# Steady state and stability of coupled wafer and wall films

Dear colleague,

Your wafer and your chamber wall each keep some film from one cycle to the next, and each can feed the other. The question is whether the two films settle, and at what thickness. I derive the answer twice, once with eigenvalues and once without, and then work out what your wall clean does to it.

## The model and the claim

Take a model directional atomic layer etch of silicon oxide, in which a fluorocarbon film is deposited and then consumed under ion bombardment. At the end of cycle $n$, let $a_n$ be the film thickness on the wafer and $w_n$ the mean film thickness on the wall. One cycle acts as

$$a_{n+1}=p\,a_n+k\,w_n+A,\qquad w_{n+1}=h\,a_n+q\,w_n+B .$$

The coefficients $p,k,h,q$ are constant and nonnegative, and so are $a_0$ and $w_0$. The sources $A$ and $B$ are the thicknesses that one cycle adds to film-free surfaces; I take both as positive. The coefficients are net responses. They may include fresh feed gas that is captured because a film is present, so I impose no conservation law such as $q+k\le1$.

The wall clean opens each cycle. It leaves a fraction $s$ of the wall film, with $0\le s\le1$, and touches neither the wafer film nor the response of the later steps. Those steps then see $s\,w_n$ in place of $w_n$. If $k_0$ and $q_0$ are the coefficients without a clean, then

$$k=s\,k_0,\qquad q=s\,q_0,$$

while $p,h,A,B$ keep their values. Note the convention: $w_n$ is the wall film just before the clean, and $s\,w_n$ is the wall film just after it.

Write $\Delta=(1-p)(1-q)-kh$. The claim has two parts.

1. If $p<1$, $q<1$ and $\Delta>0$, the films tend, from every start, to
$$a^*=\frac{(1-q)A+kB}{\Delta},\qquad w^*=\frac{(1-p)B+hA}{\Delta}.$$
2. If any of the three conditions fails, at least one film grows without bound.

The positive sources matter in part 2. With $p=1$, $k=0$, $A=0$ and $q<1$, the wafer film stays at $a_0$ and the wall film is bounded, although $p<1$ fails.

## First derivation: fixed point and eigenvalues

**The fixed point.** A steady pair satisfies

$$(1-p)a^*-k\,w^*=A,\qquad -h\,a^*+(1-q)w^*=B .$$

Multiply the first equation by $1-q$ and the second by $k$, then add. The wall film cancels and $\Delta\,a^*=(1-q)A+kB$ remains. Multiply the first by $h$ and the second by $1-p$, then add. Now the wafer film cancels and $\Delta\,w^*=hA+(1-p)B$ remains. For $\Delta\ne0$ these are the two steady values of the claim.

**The eigenvalues.** Subtract the steady equations from the map. The deviations $(a_n-a^*,\,w_n-w^*)$ are multiplied in each cycle by

$$M=\begin{pmatrix}p&k\\h&q\end{pmatrix}.$$

Its characteristic polynomial is $\chi(\lambda)=(\lambda-p)(\lambda-q)-kh$, with roots

$$\lambda_\pm=\tfrac12\left[p+q\pm\sqrt{(p-q)^2+4kh}\,\right].$$

Since $kh\ge0$, both roots are real. Since $p+q\ge0$, we have $|\lambda_-|\le\lambda_+$. The square root is at least $|p-q|$, so $\lambda_+\ge p$ and $\lambda_+\ge q$.

**The three conditions are equivalent to $\lambda_+<1$.** Observe that

$$\Delta=\chi(1)=(1-\lambda_+)(1-\lambda_-).$$

Suppose $\lambda_+<1$. Then $p$ and $q$, which do not exceed $\lambda_+$, are below 1. Both factors of $\Delta$ are positive, so $\Delta>0$.

Conversely, suppose $p<1$, $q<1$ and $\Delta>0$. The two factors have the same sign, and their sum is $2-p-q>0$. Both are therefore positive, and $\lambda_+<1$.

**Convergence when $\lambda_+<1$.** By the Cayley–Hamilton theorem, $(M-\lambda_+I)(M-\lambda_-I)=0$. Hence $M$ acts on $M-\lambda_-I$ as multiplication by $\lambda_+$, and on $M-\lambda_+I$ as multiplication by $\lambda_-$. Repeating this $n$ times gives

$$M^n(M-\lambda_-I)=\lambda_+^n(M-\lambda_-I),\qquad M^n(M-\lambda_+I)=\lambda_-^n(M-\lambda_+I).$$

Subtract the second from the first. For $\lambda_+\ne\lambda_-$,

$$M^n=\frac{\lambda_+^n(M-\lambda_-I)-\lambda_-^n(M-\lambda_+I)}{\lambda_+-\lambda_-}.$$

If the roots coincide at $\lambda$, then $N=M-\lambda I$ satisfies $N^2=0$, and $M^n=\lambda^nI+n\lambda^{n-1}N$ for $n\ge1$. In both cases $M^n\to0$, because $|\lambda_-|\le\lambda_+<1$. The deviations vanish, which proves part 1.

**Growth when $\lambda_+\ge1$.** Write $\lambda=\lambda_+$ and form a weighted sum of the films,

$$Y_n=\alpha a_n+\beta w_n,\qquad \alpha=h+\lambda-q,\quad \beta=k+\lambda-p .$$

Both weights are nonnegative. From $\chi(\lambda)=0$ we have $kh-pq=\lambda^2-(p+q)\lambda$, so

$$\alpha p+\beta h=\lambda h+\lambda p+kh-pq=\lambda(h+\lambda-q)=\lambda\alpha,$$

$$\alpha k+\beta q=\lambda k+\lambda q+kh-pq=\lambda(k+\lambda-p)=\lambda\beta .$$

If both weights vanish, then $h=k=0$ and $p=q=\lambda$; in that case take $\alpha=\beta=1$, for which the same two equalities hold. The map now gives

$$Y_{n+1}=\lambda Y_n+\alpha A+\beta B\ \ge\ Y_n+(\alpha A+\beta B).$$

The added constant is positive, so $Y_n$ grows at least linearly with $n$. At least one film is unbounded, which proves part 2.

## Second derivation: following each deposit through its history

This route uses no eigenvalues and does not presuppose a steady state. It follows a unit of film forward and adds up what it leaves behind.

**Histories.** One unit on the wafer contributes $p$ to the wafer and $h$ to the wall a cycle later. One unit on the wall contributes $k$ to the wafer and $q$ to the wall. A history of $j$ steps is a sequence of such moves, and its weight is the product of their factors. Let $P_j^{aa}$ be the total weight of all $j$-step histories that start and end on the wafer. Let $P_j^{aw}$ be the total for those that start on the wall and end on the wafer. A history of zero steps has weight 1 and stays where it is.

The source of the latest cycle has made no step, that of the cycle before has made one, and so on. By induction on the last step,

$$a_n=P_n^{aa}a_0+P_n^{aw}w_0+\sum_{j=0}^{n-1}\left(P_j^{aa}A+P_j^{aw}B\right).$$

**Summing over all histories.** Define $G_{aa}=\sum_{j\ge0}P_j^{aa}$ and $G_{aw}=\sum_{j\ge0}P_j^{aw}$. Every term is nonnegative, so the terms may be regrouped freely, and a divergent sum stays divergent under any grouping.

Group the wafer-to-wafer histories by their number $m$ of excursions to the wall. Such a history contains $m+1$ stays on the wafer, $m$ stays on the wall, $m$ factors $h$ and $m$ factors $k$. Each stay may last any number of steps, including none. For $p<1$ and $q<1$ the stays sum to

$$\sum_{i\ge0}p^i=\frac1{1-p},\qquad \sum_{i\ge0}q^i=\frac1{1-q}.$$

Therefore

$$G_{aa}=\frac1{1-p}\sum_{m\ge0}g^m,\qquad g=\frac{kh}{(1-p)(1-q)} .$$

The number $g$ is the loop gain: the film that one unit on the wafer sends back to the wafer through single excursions, summed over all their durations. The series converges when $g<1$, which is the condition $\Delta>0$. Then

$$G_{aa}=\frac{1}{(1-p)(1-g)}=\frac{1-q}{\Delta}.$$

A history from wall to wafer consists of a stay on the wall, a first transfer $k$, and any wafer-to-wafer history:

$$G_{aw}=\frac{1}{1-q}\,k\,G_{aa}=\frac{k}{\Delta}.$$

**Convergence.** When both sums are finite, their terms $P_n^{aa}$ and $P_n^{aw}$ tend to zero, so the initial films are forgotten. The source terms tend to their full sums:

$$a_n\to G_{aa}A+G_{aw}B=\frac{(1-q)A+kB}{\Delta}.$$

Exchanging the names of the two surfaces exchanges $p$ with $q$, $k$ with $h$, and $A$ with $B$. This leaves $\Delta$ unchanged and gives $w_n\to[(1-p)B+hA]/\Delta$. Part 1 is proved again.

**Growth.** Suppose a condition fails.

- If $p\ge1$, the histories that never leave the wafer already give $a_n\ge A\sum_{j=0}^{n-1}p^j\ge nA$.
- If $q\ge1$, the histories that never leave the wall give $w_n\ge nB$.
- If $p<1$ and $q<1$ but $\Delta\le0$, then $g\ge1$ and $G_{aa}$ diverges. Since $a_n\ge A\sum_{j=0}^{n-1}P_j^{aa}$, the wafer film is unbounded.

Part 2 is proved again.

## What your wall clean changes

Insert $k=sk_0$ and $q=sq_0$:

$$\Delta(s)=(1-p)-s\left[(1-p)q_0+k_0h\right].$$

For $p<1$, the condition $\Delta(s)>0$ implies $(1-p)sq_0<1-p$, hence $sq_0<1$. One inequality then decides. If the bracket is positive, the films settle when

$$s<s_c=\frac{1-p}{(1-p)q_0+k_0h}.$$

A sufficiently thorough clean thus stabilises any pair with $p<1$, even one with $q_0\ge1$. It cannot repair $p\ge1$, since $s$ does not enter that condition.

A more thorough clean does not thicken the steady films. In $w^*=[(1-p)B+hA]/\Delta(s)$ the numerator is free of $s$, and $\Delta(s)$ does not decrease as $s$ is lowered. So $w^*$ does not rise. The steady wafer equation reads

$$a^*=\frac{A}{1-p}+\frac{k_0}{1-p}\,(s\,w^*),$$

so $a^*$ does not rise either, and it never falls below $A/(1-p)$.

This equation also gives you a test. Vary $s$ and plot the steady wafer film against the wall film just after the clean. The model predicts a straight line with slope $k_0/(1-p)$ and intercept $A/(1-p)$.

To reach a chosen wafer film $a_t>A/(1-p)$ with $k_0>0$, set $a^*=a_t$ and collect the terms in $s$:

$$s_t=\frac{(1-p)a_t-A}{a_t\left[(1-p)q_0+k_0h\right]+k_0B-q_0A}.$$

The denominator equals $q_0[(1-p)a_t-A]+k_0(ha_t+B)$ and is positive. Cross-multiplication reduces $s_t<s_c$ to $0<k_0[(1-p)B+hA]$, which holds. The chosen film is therefore stable whenever $s_t\le1$.

**A worked model.** Assume $p=0.5$, $q_0=0.9$, $k_0=0.3$, $h=0.4$, $A=0.2$ nm and $B=0.5$ nm. These are parameters of the model, so the results below are the model's too.

Without a clean, $p$ and $q_0$ are each below 1, yet $\Delta=-0.0700$ is negative and $\lambda_+=1.10$. Each surface would settle if left alone; the coupling makes the pair run away. The fixed-point formula still returns a number, $a^*=-2.43$ nm, but a negative thickness is no film. Starting from bare surfaces, the wafer carries 47.7 nm after 32 cycles.

How thick are the steady films once a clean lets the pair settle? The plot shows $a^*$ and $w^*$ against the surviving fraction $s$, with $p$, $q_0$, $k_0$, $h$, $A$ and $B$ held at the values assumed above. Both films are thinnest when the clean removes the whole wall film, and both thicken ever more steeply as $s$ rises towards $s_c$, which lies just beyond the right edge.

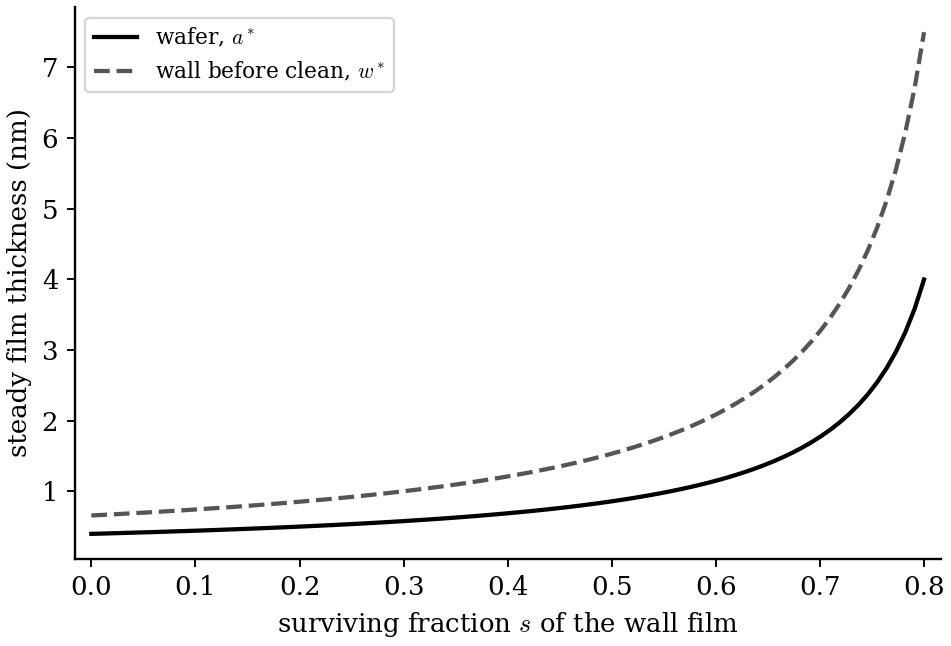

The critical surviving fraction is $s_c=0.877$. With an assumed $s=0.5$, the loop gain is $g=0.218$, and the same number of cycles from bare surfaces leaves 0.860 nm on the wafer. For a target of $a_t=0.6$ nm the formula asks for $s_t=0.321$. The steady states are:

| Surviving fraction $s$ | $\lambda_+$ | $a^*$ (nm) | $w^*$ before clean (nm) |
|---|---|---|---|
| 0.5 | 0.721 | 0.860 | 1.53 |
| 0.321 | 0.617 | 0.600 | 1.04 |
| 0 | 0.5 | 0.400 | 0.660 |

## What each route assumes

**Both routes** assume that a cycle responds linearly to the two films, with coefficients that stay the same from cycle to cycle, and that $p,k,h,q$ are nonnegative. For unbounded growth both also use nonnegative initial films and positive sources. The results for the clean add the premise that it multiplies the wall film by $s$ and leaves $p,h,A,B$ unchanged.

**The eigenvalue route** needs little for the steady values themselves: $\Delta\ne0$ suffices, whatever the signs of the coefficients. Nonnegativity enters afterwards. It makes the eigenvalues real, puts the one of largest magnitude at $\lambda_+$, and makes the weights $\alpha,\beta$ nonnegative. The route relies on the Cayley–Hamilton theorem, and it yields the rate of approach through $\lambda_+^n$ and $\lambda_-^n$.

**The history route** needs nonnegative coefficients from the start, because they permit the regrouping of the infinite sum and make each subset of histories a lower bound. It relies on the geometric series and on no matrix theorem. It also shows which source drives which failure: $A>0$ suffices for growth when $p\ge1$, and $B>0$ when $q\ge1$. When $p<1$, $q<1$ and $g\ge1$, either source suffices, because $k>0$ then makes $G_{aw}=kG_{aa}/(1-q)$ diverge together with $G_{aa}$.